QUESTION: Can I ignore the temperature jump in Epstein's thermophoresis formula for a 5 µm sphere?

I have a polystyrene sphere of diameter 5 µm in argon at 1 atm and 300 K, with a uniform temperature gradient ∇T far from the sphere. The gas next to the surface creeps towards the hotter side with u = K ν ∇ₛT/T, where ν is the kinematic viscosity and ∇ₛ is the gradient along the surface. For a vanishing ratio of mean free path λ to sphere radius a, the drift velocity of the sphere is

    v₀ = −2Kν [k_g/(2k_g + k_p)] ∇T/T

with k_g and k_p the thermal conductivities of gas and particle.

To derive this I set the gas temperature equal to the sphere temperature at r = a. With an assumed gas viscosity of 2.3 × 10⁻⁵ Pa s I get λ/a = 0.0284, so I expected an error of about that size. Where exactly does the equality of temperatures enter, what is the first correction without it, and is the correction really as small as λ/a?

ANSWER

No. The correction due to the temperature jump alone is λ/a multiplied by a factor that grows with the conductivity ratio κ = k_p/k_g:

    v/v₀ − 1 = (15/8)(λ/a) κ²/(κ + 2) + terms of order (λ/a)²

For your sphere, with an assumed k_p = 0.15 W/(m K), this first correction is +35.9 %, which is 12.6 times λ/a. Taken alone, the temperature jump makes the sphere drift faster than Epstein's formula says. The derivation follows.

Premises

The sphere is free of external force. Heat moves by conduction alone, the gas flow is a steady Stokes flow, and the temperature differences across the sphere are small compared with the mean temperature T, so that everything is linear in ∇T and the material properties are constants. The gas is monatomic, with atomic mass m = 39.95 amu and with the first Chapman–Enskog relation between conductivity and viscosity η:

    k_g = (15/4)(k_B/m) η

The mean free path is defined through the viscosity:

    λ = (η/p) √(π k_B T/(2m))

At the wall I use Maxwell's picture. Molecules arriving at the surface have the velocity distribution of the gas outside, to first order in the gradients. Every molecule leaves with the temperature of the wall and, in the frame of the wall, with no mean tangential velocity (full accommodation).

1. Where the assumption enters

The derivation has two halves. A heat problem gives the temperature along the surface, and a flow problem turns the resulting creep into a drift. Equality of temperatures is a boundary condition of the heat problem. The condition that replaces it is

    T_gas − T_sphere = ℓ ∂T_gas/∂n   at r = a        (1)

where the normal n points from the sphere into the gas and ℓ is the jump length. Epstein's case is ℓ = 0. The sign says that the gas is hotter than the wall where heat flows into the wall.

2. The jump length

Let Γ = p/√(2π m k_B T) be the number of molecules that hit unit area per unit time. The same number leaves. Molecules crossing a plane from a Maxwell distribution carry 2k_BT each on average, because fast molecules cross more often.

Let q = k_g ∂T/∂n be the heat flux into the wall. In the gas, the part of the distribution that carries q is odd in the normal velocity. Its contribution to the energy flux is therefore even, and arriving molecules carry half of it. The same part adds nothing to the number of arriving molecules. The energy balance at the wall is

    q = [2k_B T_gas Γ + q/2] − 2k_B T_sphere Γ

so that

    T_gas − T_sphere = q/(4k_B Γ),   ℓ = k_g/(4k_B Γ)

Inserting k_g and Γ gives

    ℓ = (15/8) λ        (2)

3. Which temperature drives the creep?

Once gas and wall differ in temperature, "∇ₛT" in the creep law is ambiguous. The same wall picture settles it.

Measure molecular velocities in units of w = √(2k_BT/m) and call them C, with component C_s along the surface. A gas with tangential velocity u and tangential heat flux q_s has, to first order, the distribution

    f = f₀ [1 + 2(u/w) C_s + D C_s (C² − 5/2)],   q_s = (5/4) p w D

Integrating the tangential momentum over the arriving half of the molecules gives a result proportional to u/w + D/4. Departing molecules carry none. Without shear stress the sum has to vanish, hence

    u = −wD/4 = −q_s/(5p)

The heat flux q_s flows in the gas, so q_s = −k_g ∇ₛT_gas. With the relation for k_g and the ideal gas law this becomes

    u = (3/4) ν ∇ₛT_gas/T

This is the creep law with K = 3/4, and the temperature in it is that of the gas at the surface. Below, K stays general until numbers are needed.

4. The heat problem with a jump

Put the z axis along the far gradient, of magnitude G, and measure θ from it. The solutions of Laplace's equation with the right behaviour far away and at the centre are

    gas:     T + G cos θ (r + B a³/r²)
    sphere:  T + C₁ G r cos θ

Let ε = ℓ/a. Continuity of the heat flux and condition (1) give

    1 − 2B = κ C₁
    1 + B − C₁ = ε (1 − 2B)

From the first equation B = (1 − κC₁)/2. Putting this into the second gives 3/2 = C₁(1 + κ/2 + εκ), so

    C₁ = 3/(2 + κ + 2εκ)

The gas temperature at the surface is T + S G a cos θ, with S = 1 + B = C₁(1 + εκ), or

    S = 3(1 + εκ)/(2 + κ + 2εκ)        (3)

For ε = 0 this is S₀ = 3/(2 + κ).

5. From creep to drift

In the frame where the distant gas is at rest, let the sphere move with velocity v along z. Try the flow

    u_r = v cos θ (a/r)³,   u_θ = (v/2) sin θ (a/r)³

It has no divergence and no curl, so it solves the Stokes equations with constant pressure. It contains no part that falls off as 1/r, so the gas exerts no force on the sphere. Its normal velocity at r = a matches that of the sphere. The tangential gas velocity relative to the surface is

    u_θ + v sin θ = (3/2) v sin θ

The creep law supplies

    (Kν/T)(1/a) ∂T_gas/∂θ = −(Kν/T) S G sin θ

Equating the two gives v = −(2/3) S Kν G/T. With (3):

    v = −2Kν [(1 + εκ)/(2 + κ + 2εκ)] G/T        (4)

At ε = 0, multiplying numerator and denominator by k_g returns Epstein's result. The minus sign means drift towards the cold side.

6. The first correction

Dividing (4) by its value at ε = 0 and subtracting 1 leaves

    v/v₀ − 1 = εκ²/(2 + κ + 2εκ)        (5)

To first order in ε,

    v/v₀ − 1 ≈ εκ²/(2 + κ) = (15/8)(λ/a) κ²/(2 + κ)        (6)

The correction is positive for every κ > 0. Since the denominator of (5) is larger than that of (6), the first-order term overestimates the effect of the jump.

Why does κ amplify it? A well-conducting sphere evens out its own surface temperature. At ε = 0 the variation along the surface has amplitude 3/(2 + κ) in units of Ga, while the normal gradient in the gas has amplitude 3κ/(2 + κ) in units of G. The jump adds ε times the second quantity to the gas temperature at the surface. Relative to the first quantity that is εκ, not ε. The jump also reduces the heat flow through the sphere, and this turns εκ into εκ²/(2 + κ) at first order.

There is a compact way to see (4). It is Epstein's formula with k_p replaced by an effective conductivity:

    1/k_eff = 1/k_p + ℓ/(a k_g)

The jump acts as a thermal resistance in series with the sphere. Two limits follow:

- For κ → ∞ at fixed ε, Epstein's velocity goes to zero, but (4) goes to −2Kν [ε/(1 + 2ε)] G/T. The first correction then exceeds the term that it corrects.
- For κ → 0 the jump drops out, because no heat crosses the surface.

So the condition for dropping the jump is εκ²/(2 + κ) ≪ 1. A small λ/a alone does not guarantee it.

The plot below shows the drift speed from (4) and from Epstein's formula against κ, with ε held at 0.0533, the value found for your sphere in section 7. The two curves run together at small κ. At large κ Epstein's speed keeps falling, while the speed with the jump levels off at ε/(1 + 2ε) in the units of the plot.

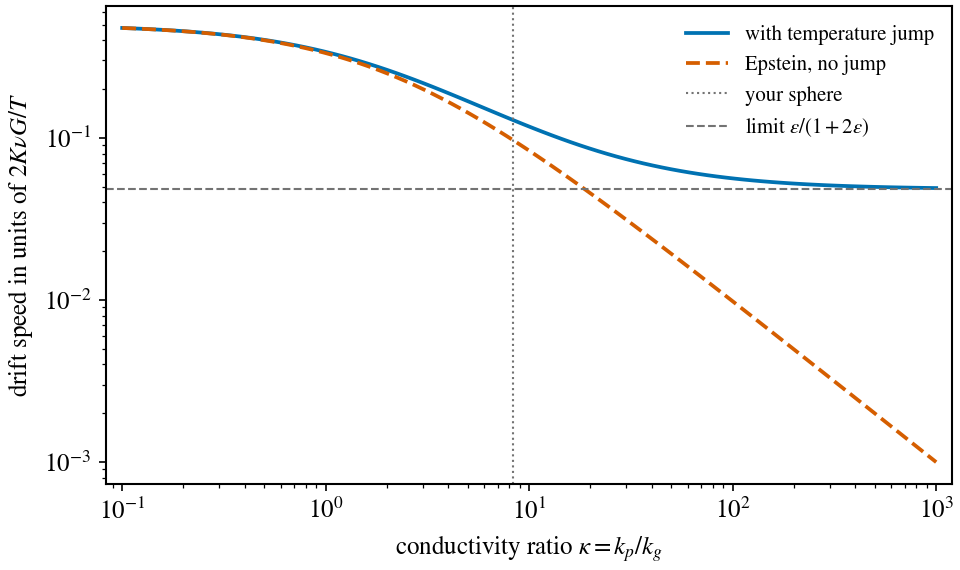

7. Your sphere

The conductivity of the sphere and the viscosity of the gas are the assumed values given above, so the results belong to this model of polystyrene in argon. The steps are:

- gas conductivity from η: k_g = 0.0180 W/(m K)
- conductivity ratio: κ = 8.36
- mean free path: λ = 71.1 nm
- jump length from (2): ℓ = 133 nm
- ratio to the radius: ε = 0.0533
- product that matters: εκ = 0.446
- first correction from (6): +35.9 %
- closed expression (5): +33.1 %

For a far gradient of 10 K/cm and K = 3/4, Epstein's formula gives a speed of 6.84 µm/s. With the jump, (4) gives 9.11 µm/s.

The conductivity of the sphere has a strong influence. Keeping gas and diameter fixed and changing κ gives:

    κ = 1:    first order +1.78 %,  closed form +1.72 %
    κ = 10:   first order +44.4 %,  closed form +40.8 %
    κ = 100:  first order +523 %,  closed form +473 %

How large would your sphere have to be for the assumption to be good to 1 %? By (6) the correction is inversely proportional to the diameter. With the same materials, temperature and pressure, it falls to 1 % at a diameter of 180 µm.

8. Is this the whole correction of order λ/a?

It is the whole effect of dropping the equality of temperatures within the stated wall picture. "Vanishing Knudsen number" also covers other assumptions, and two of them can be placed next to this one.

Velocity slip. A shear stress τ at the wall makes the gas slide even without creep. Arriving molecules carry mΓu + τ/2 of tangential momentum per unit area and time, departing ones none, so τ = mΓu + τ/2. The slip is u = τ/(2mΓ) = λτ/η. For the flow of section 5 the tangential stress at r = a is −3ηv sin θ/a. The matching condition becomes

    (3/2) v sin θ = −(Kν/T) S G sin θ − 3(λ/a) v sin θ

This divides the drift velocity by 1 + 2λ/a. To first order it contributes −2λ/a, here −5.69 %. There is no factor κ in it. Together, jump and velocity slip change Epstein's result by +30.3 % at first order.

Second-order gradients. The premise about arriving molecules stops at first order in the gradients. Suppose that the next order added a slip of the form

    u′ = K′ ν ℓ ∇ₛ(∂T_gas/∂n)/T

By the amplitudes in section 6, it would change the drift by the fraction (K′/K) εκ at first order in ε. That is the same order in λ/a as the jump, and it carries a factor κ too. The calculation here has K′ = 0 by premise. Read (6) as the share of the temperature jump, therefore, and not as the sum of all terms of order λ/a.

For your original question, the step to change is the line where you equate the temperatures at r = a. Replace it by (1), keep the gas-side temperature in the creep law, and the rest of your derivation goes through unchanged.